# Moments of the GW self-energy from the moments of the RPA response

**Problem.** Express the spectral moments of the GW self-energy through the matrices $A$ and $B$ of the random-phase approximation (RPA), without using the individual excitation energies. Then find the ionisation potential of a model of LiH from these moments.

## 1. Premises and conventions

1. The system has closed shells, is at zero temperature and is described in a finite basis of real orthonormal spatial orbitals $\phi_p$. The reference is restricted Hartree–Fock, with orbital energies $e_p$ measured from the vacuum level. We set $\hbar=1$.
2. Indices $i,j$ label doubly occupied orbitals, $a,b$ empty ones, and $p,q,r,s,m$ any orbital. Each difference $e_a-e_i$ is positive, so the matrix $D_{ia,jb}=(e_a-e_i)\delta_{ij}\delta_{ab}$ is positive definite.
3. With the Coulomb interaction $v$, the two-electron integrals are
$$(pq|rs)=\iint \phi_p(\mathbf r)\phi_q(\mathbf r)\,v(\mathbf r-\mathbf r')\,\phi_r(\mathbf r')\phi_s(\mathbf r')\,d^3r\,d^3r'.$$
The matrix $U_{ia,jb}=(ia|jb)$ is symmetric, and it is positive semidefinite because $v$ has a positive Fourier transform. The column vector $V_{pm}$ has the components $(V_{pm})_{ia}=(pm|ia)$.
4. Screening is treated in the direct RPA: $\chi=\chi_0+\chi_0v\chi$ and $W=v+v\chi v$.
5. The self-energy $iGW$ is evaluated once, with the reference Green's function. Its part $iGv$ is the Fock exchange, which is already contained in $e_p$. Below, $\Sigma$ denotes the remainder, built from $W^c=v\chi v$.

The singlet RPA matrices are $A=D+2U$ and $B=2U$, where the factor two is the spin sum. Hence

$$A-B=D,\qquad A+B=D+4U.$$

The square amplitude matrices $X,Y$ and the diagonal matrix $\Omega$ of positive excitation energies $\Omega_\nu$ are defined by

$$AX+BY=X\Omega,\qquad BX+AY=-Y\Omega,\qquad (X+Y)^T(X-Y)=1. \tag{1}$$

The response moments are defined as

$$\eta^{(k)}=(X+Y)\,\Omega^k\,(X+Y)^T,\qquad k=0,1,2,\dots \tag{2}$$

## 2. Reduction to a symmetric eigenproblem

Write $Z=X+Y$ and $\bar Z=X-Y$. The sum and the difference of the first two equations in (1) are

$$(A+B)Z=\bar Z\Omega,\qquad D\bar Z=Z\Omega .$$

Multiply the first by $D$ and insert the second:

$$(A-B)(A+B)Z=Z\Omega^2. \tag{3}$$

Define a matrix $T$ by $Z=D^{1/2}T\Omega^{-1/2}$. Equation (3) becomes

$$MT=T\Omega^2,\qquad M=D^{1/2}(A+B)D^{1/2}. \tag{4}$$

By premises 2 and 3, $M$ is symmetric and positive definite, so its eigenvalues $\Omega_\nu^2$ are positive and real positive $\Omega_\nu$ exist. Further, $\bar Z=D^{-1}Z\Omega=D^{-1/2}T\Omega^{1/2}$. The normalisation in (1) then reads $\Omega^{-1/2}T^TT\Omega^{1/2}=1$, that is, $T^TT=1$. Thus $T$ is orthogonal, and $T\Omega^{l}T^T=M^{l/2}$ for any integer $l$.

## 3. The response moments

Insert $Z=D^{1/2}T\Omega^{-1/2}$ into (2):

$$\eta^{(k)}=D^{1/2}\,T\Omega^{k-1}T^T\,D^{1/2}=D^{1/2}M^{(k-1)/2}D^{1/2}. \tag{5}$$

The cases $k=0$ and $k=1$ give

$$\boxed{\eta^{(0)}=D^{1/2}\left[D^{1/2}(A+B)D^{1/2}\right]^{-1/2}D^{1/2},\qquad \eta^{(1)}=A-B.} \tag{6}$$

For $k\ge2$, multiply (3) from the right by $\Omega^{k-2}Z^T$:

$$\boxed{\eta^{(k)}=(A-B)(A+B)\,\eta^{(k-2)}.} \tag{7}$$

The even moments therefore follow from $\eta^{(0)}$, and the odd moments from $\eta^{(1)}$, by matrix multiplication.

## 4. The response function and the screened interaction

Expand the response at complex frequency $z$ in orbital products:

$$\chi(\mathbf r,\mathbf r';z)=\sum_{ia,jb}\phi_i(\mathbf r)\phi_a(\mathbf r)\,\chi_{ia,jb}(z)\,\phi_j(\mathbf r')\phi_b(\mathbf r').$$

The independent-particle response, summed over spin, has the matrix

$$\chi_0(z)=2\left[(z-D)^{-1}-(z+D)^{-1}\right]=4(z^2-D^2)^{-1}D.$$

Premise 4 takes the form $\chi=\chi_0+\chi_0U\chi$, so that

$$\chi^{-1}=\chi_0^{-1}-U=\tfrac14\left(z^2D^{-1}-D-4U\right)=\tfrac14D^{-1/2}(z^2-M)D^{-1/2}.$$

Invert this, use (4), and split $2\Omega_\nu/(z^2-\Omega_\nu^2)$ into partial fractions. With $Z_\nu$ the $\nu$-th column of $Z$,

$$\chi(z)=D^{1/2}\frac{4}{z^2-M}D^{1/2}=2\sum_\nu Z_\nu Z_\nu^T\left[\frac1{z-\Omega_\nu}-\frac1{z+\Omega_\nu}\right]. \tag{8}$$

So $\eta^{(k)}=\sum_\nu\Omega_\nu^kZ_\nu Z_\nu^T$ is the $k$-th moment of the positive-frequency poles of $\chi/2$. Because $\int_0^\infty 2\Omega_\nu\,dx/(x^2+\Omega_\nu^2)=\pi$, equation (8) also gives

$$\eta^{(0)}=-\frac1{2\pi}\int_0^\infty\chi(ix)\,dx=\frac2\pi\int_0^\infty D^{1/2}(M+x^2)^{-1}D^{1/2}\,dx ,$$

which supplies the starting moment without eigenvectors.

The matrix elements of $W^c=v\chi v$ are $V_{pm}^T\chi V_{qm}$. In time-ordered form they read

$$W^c_{pm,qm}(\omega)=\sum_\nu w^\nu_{pm}w^\nu_{qm}\left[\frac1{\omega-\Omega_\nu+i0}-\frac1{\omega+\Omega_\nu-i0}\right],\qquad w^\nu_{pm}=\sqrt2\,Z_\nu^TV_{pm} . \tag{9}$$

## 5. The poles of the self-energy

The reference Green's function is $G_m(\omega)=1/(\omega-e_m\mp i0)$, with the upper sign for occupied $m$. Premise 5 gives

$$\Sigma_{pq}(\omega)=\frac{i}{2\pi}\sum_m\int_{-\infty}^{\infty}G_m(\omega+\omega')\,W^c_{pm,qm}(\omega')\,d\omega' .$$

The integrand decays as $\omega'^{-3}$, so the contour may be closed in either half-plane. Take one term $(m,\nu)$ and omit its weight $w^\nu_{pm}w^\nu_{qm}$.

- **Occupied $m$.** The pole of $G_m$ lies above the real axis. Closing below encloses $\omega'=\Omega_\nu-i0$, where the bracket in (9) has residue $+1$. The prefactor is $(i/2\pi)(-2\pi i)=1$, and the term equals $1/(\omega-e_m+\Omega_\nu-i0)$.
- **Empty $m$.** The pole of $G_m$ lies below the real axis. Closing above encloses $\omega'=-\Omega_\nu+i0$, where the bracket has residue $-1$. The prefactor is $(i/2\pi)(2\pi i)(-1)=1$, and the term equals $1/(\omega-e_m-\Omega_\nu+i0)$.

Hence $\Sigma=\Sigma^<+\Sigma^>$, where the hole part and the particle part, continued to complex $z$, are

$$\Sigma^<_{pq}(z)=\sum_{m\,\mathrm{occ}}\sum_\nu\frac{w^\nu_{pm}w^\nu_{qm}}{z-(e_m-\Omega_\nu)},\qquad \Sigma^>_{pq}(z)=\sum_{m\,\mathrm{empty}}\sum_\nu\frac{w^\nu_{pm}w^\nu_{qm}}{z-(e_m+\Omega_\nu)}. \tag{10}$$

## 6. The self-energy moments

The $n$-th moment of each part is the sum of its residues, each multiplied by the $n$-th power of its pole position:

$$\Sigma^{(n,\lessgtr)}_{pq}=\sum_m\sum_\nu w^\nu_{pm}w^\nu_{qm}\,(e_m\mp\Omega_\nu)^n .$$

The upper sign goes with occupied $m$ and the lower sign with empty $m$. By the geometric series, these moments are the coefficients of $z^{-n-1}$ in (10) when $|z|$ exceeds the modulus of every pole.

The binomial theorem separates the orbital energy from the excitation energy:

$$(e_m\mp\Omega_\nu)^n=\sum_{k=0}^n\binom nk(\mp1)^k\,e_m^{n-k}\,\Omega_\nu^k .$$

By (9) and (2), the sum over $\nu$ is then

$$\sum_\nu w^\nu_{pm}\,\Omega_\nu^k\,w^\nu_{qm}=2\left(V_{pm}^TZ\Omega^kZ^TV_{qm}\right)=2\left(V_{pm}^T\eta^{(k)}V_{qm}\right).$$

**Result.** Under premises 1 to 5,

$$\boxed{\begin{aligned}\Sigma^{(n,<)}_{pq}&=2\sum_{m\,\mathrm{occ}}\ \sum_{k=0}^n\binom nk(-1)^k\,e_m^{n-k}\;V_{pm}^T\eta^{(k)}V_{qm},\\ \Sigma^{(n,>)}_{pq}&=2\sum_{m\,\mathrm{empty}}\ \sum_{k=0}^n\binom nk\,e_m^{n-k}\;V_{pm}^T\eta^{(k)}V_{qm}.\end{aligned}} \tag{11}$$

The factor 2 is the spin sum carried over from (8). The self-energy moments through order $n$ are fixed by $\eta^{(0)},\dots,\eta^{(n)}$, and these follow from $A$ and $B$ by (6) and (7).

## 7. From the moments to an ionisation potential

Take a diagonal element of either part of (10). It has the form $\sum_\lambda c_\lambda/(z-\epsilon_\lambda)$ with $c_\lambda\ge0$; call its moments $\mu_n$. Suppose that it has at least $L$ distinct poles of nonzero weight. Then $\langle f,g\rangle=\sum_\lambda c_\lambda f(\epsilon_\lambda)g(\epsilon_\lambda)$ is a scalar product on the polynomials of degree below $L$.

Let $J$ be multiplication by $\epsilon$, followed by orthogonal projection onto these polynomials. The operator $J$ is symmetric, and $J^\alpha1=\epsilon^\alpha$ for $\alpha\le L-1$. Any $n\le2L-1$ can be written as $\alpha+\beta$ or $\alpha+\beta+1$ with $\alpha,\beta\le L-1$, so $\langle1,J^n1\rangle=\mu_n$ for these $n$.

The function $\Sigma_L(z)=\langle1,(z-J)^{-1}1\rangle$ therefore has the moments $\mu_0,\dots,\mu_{2L-1}$. In the basis $1,\epsilon,\dots,\epsilon^{L-1}$ it is

$$\Sigma_L(z)=\mathbf b^T(zS-H)^{-1}\mathbf b,\qquad \mathbf b_\alpha=\mu_\alpha,\quad S_{\alpha\beta}=\mu_{\alpha+\beta},\quad H_{\alpha\beta}=\mu_{\alpha+\beta+1}. \tag{12}$$

For $L=1$ this is $\mu_0/(z-\mu_1/\mu_0)$. The poles of $\Sigma_L$ are eigenvalues of $J$ and have non-negative weights. They lie within the range of the $\epsilon_\lambda$, because each Rayleigh quotient of $J$ is a weighted mean of the $\epsilon_\lambda$. If the number of distinct poles equals $L$, the projection changes nothing and $\Sigma_L$ is the original function.

As a further premise, drop the off-diagonal elements of $\Sigma$ in Dyson's equation. For the highest occupied orbital $p$, the quasiparticle energy and the ionisation potential $I$ then obey

$$\omega=e_p+\Sigma^<_{pp}(\omega)+\Sigma^>_{pp}(\omega),\qquad I=-\omega . \tag{13}$$

Between the highest hole pole and the lowest particle pole, $\omega-e_p-\Sigma_{pp}(\omega)$ rises monotonically from $-\infty$ to $+\infty$. This interval contains $e_p$ and holds one root, which we take as the quasiparticle energy.

## 8. Numerical illustration: a model of the LiH molecule

The model has a frozen core, one doubly occupied valence orbital (1) and two empty orbitals (2, 3). All its parameters are assumed, so the results are those of the model:

- orbital energies: $e_1$ = −8 eV, $e_2$ = 2 eV, $e_3$ = 8 eV;
- elements of $U$: $(12|12)$ = 0.5 eV, $(12|13)$ = 0.6 eV, $(13|13)$ = 1.5 eV;
- components of $V_{11}$: $(11|12)$ = 1 eV, $(11|13)$ = 2 eV.

The vectors $V_{12}$ and $V_{13}$ are the two columns of $U$.

**Response moments.** Let $\sigma$ and $\tau$ be the determinant and the trace of the $2\times2$ matrix $M^{1/2}$. The Cayley–Hamilton theorem gives $M-\tau M^{1/2}+\sigma=0$. Taking the trace of this equation, and also multiplying it by $M^{-1/2}$, we find

$$\sigma=\sqrt{\det M},\qquad \tau=\sqrt{\operatorname{tr}M+2\sigma},\qquad M^{-1/2}=\frac{\operatorname{tr}M+\sigma-M}{\sigma\tau}.$$

Here $\sigma$ = 203.3 eV² and $\tau$ = 29.64 eV. By (6), $\eta^{(0)}$ has the diagonal elements 0.9216 and 0.8585 and the off-diagonal element −0.0637. The next moments are $\eta^{(1)}=D$, $\eta^{(2)}=D(A+B)\eta^{(0)}$ and $\eta^{(3)}=D(A+B)D$.

**Self-energy moments.** Equation (11) gives, in units of $\mathrm{eV}^{\,n+2}$:

| $n$ | $\Sigma^{(n,<)}_{11}$ | $\Sigma^{(n,>)}_{11}$ |
|---|---|---|
| 0 | 8.2012 | 5.2997 |
| 1 | −213.61 | 132.10 |
| 2 | 5612.6 | 3372.2 |
| 3 | −1.4842 × 10⁵ | 87410 |

**Ionisation potential.** Solve (13) with each part replaced by (12). For comparison, diagonalising $M$ gives $\Omega_1$ = 10.77 eV and $\Omega_2$ = 18.87 eV, from which the full pole sum (10) is built.

| Self-energy | Moments used | $I$ (eV) |
|---|---|---|
| $\Sigma=0$ (Koopmans value $-e_1$) | none | 8.00000 |
| $L=1$ | $n=0,1$ | 7.71497 |
| $L=2$ | $n=0,\dots,3$ | 7.70571 |
| Full pole sum (10) | not applicable | 7.70578 |

The deviation from the full pole sum falls in magnitude from 9.2 meV for $L=1$ to 0.077 meV for $L=2$. The hole part has two poles and is reproduced at $L=2$, so the remaining deviation comes from replacing the four particle poles by two.

Over what range of frequencies do so few moments reproduce the self-energy? The plot compares the full pole sum for $\Sigma_{11}(\omega)$ with its $L=1$ and $L=2$ forms, for the parameters above, between the highest hole pole at −18.77 eV and the lowest particle pole at 12.77 eV. All three curves nearly coincide at the quasiparticle energy $\omega=-I$, which lies far from every pole; the $L=1$ curve departs from the full sum towards both ends of the interval, while the $L=2$ curve does so visibly only towards the particle poles.

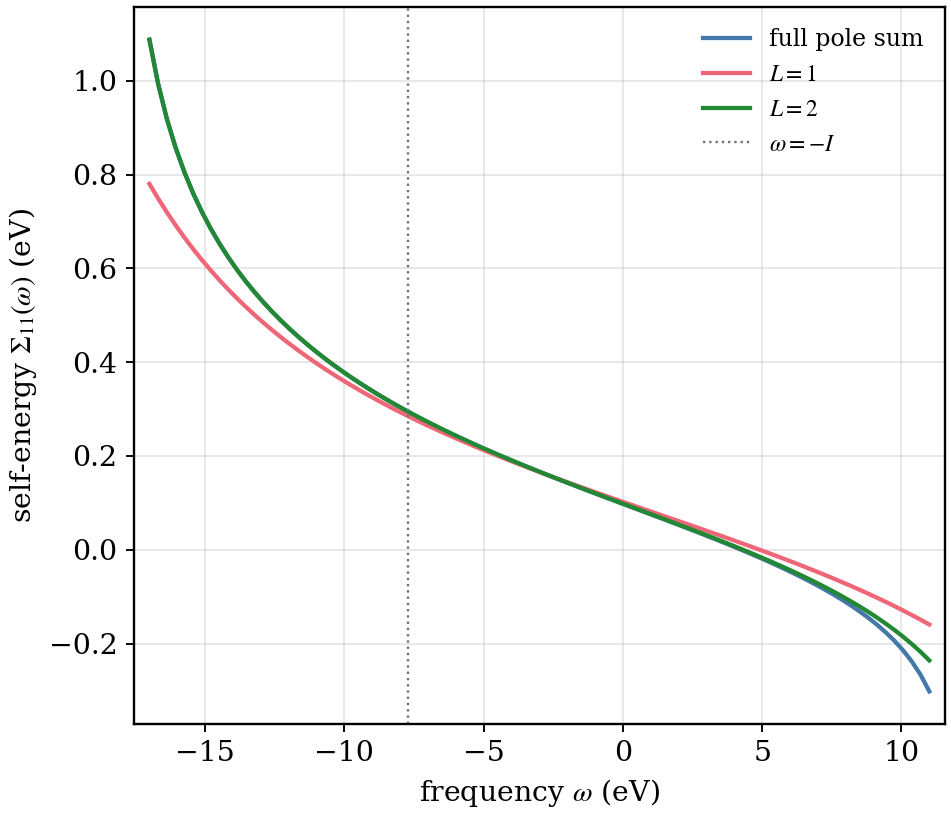

At the $L=2$ root, the hole part raises the level by 0.460 eV and the particle part lowers it by 0.165 eV. The model's ionisation potential thus lies below the Koopmans value, at **$I$ = 7.706 eV**.